The kinetic energy $K$ of electrons is normally computed from gradients of the wave function. In 1933 Slater showed that a diatomic molecule's energy curve $E(R)$ already contains it: $K=-E-R\,dE/dR$. Plot $-E$ against $1/R$, and $K$ is the tangent's intercept at zero. A variational parameter can take the place of $1/R$ if it too is an inverse length and the other parameters are either reoptimised or scaled along with it. Both $\zeta$ and $c$ can play this part in fixed-nucleus, nonrelativistic helium with $\psi=e^{-\zeta(r_1+r_2)}(1+c\,r_{12})$.

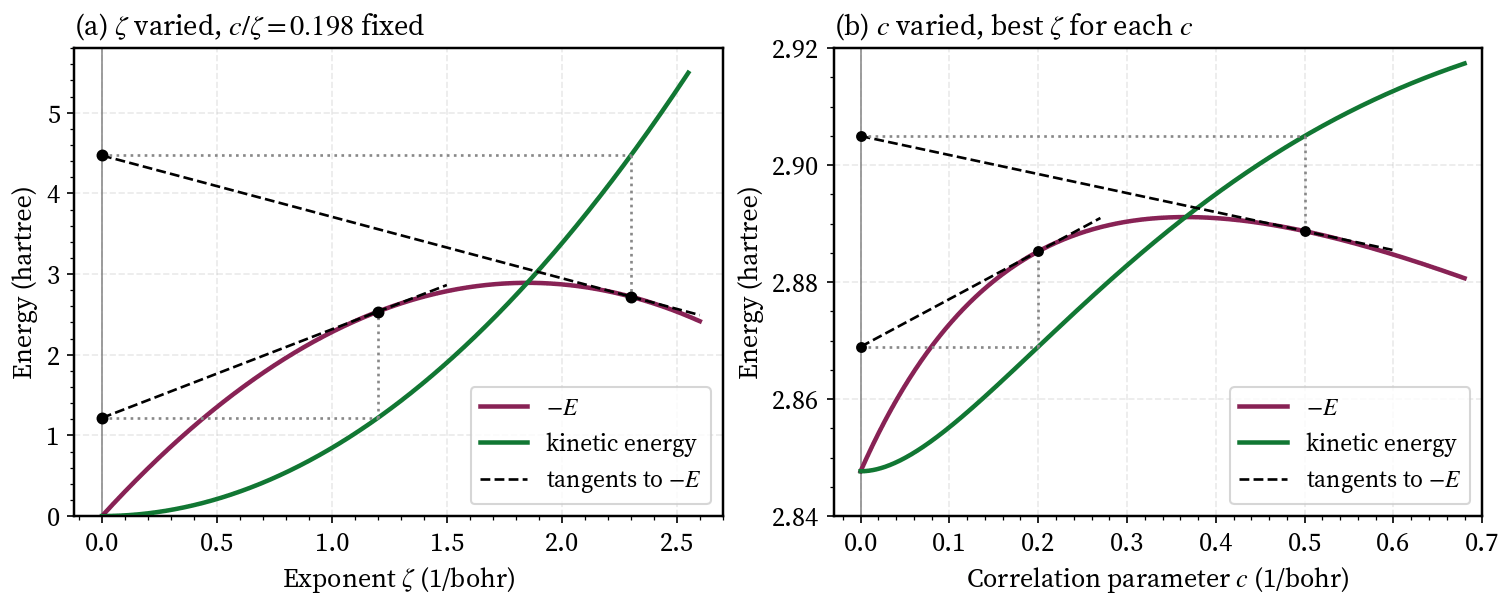

In panel (b), follow the tangent from $c=0.5$ back to $c=0$. The dotted line carries its landing height across to the green curve, directly above the point of tangency. Uniform scaling multiplies $\zeta$ and $c$ by the same factor, and the energy responds by $2K+V=K+E$, where $V$ is the potential energy. With $\zeta$ reoptimised for each $c$, only $c$ contributes to that response:

$$K+E=c\,\frac{dE}{dc}.$$

The tangent's climb to the axis, about 0.016 hartree, is therefore the virial defect $K+E$.

This also works in reverse. One run at $c=0.5$, with $\zeta$ optimised, that prints $K$ and $E$ gives $dE/dc\approx0.016/0.5\approx0.03$ hartree·bohr, so lowering $c$ slightly improves the energy. At $c=0.2$ the landing point lies on the other side of $-E$, and the advice reverses.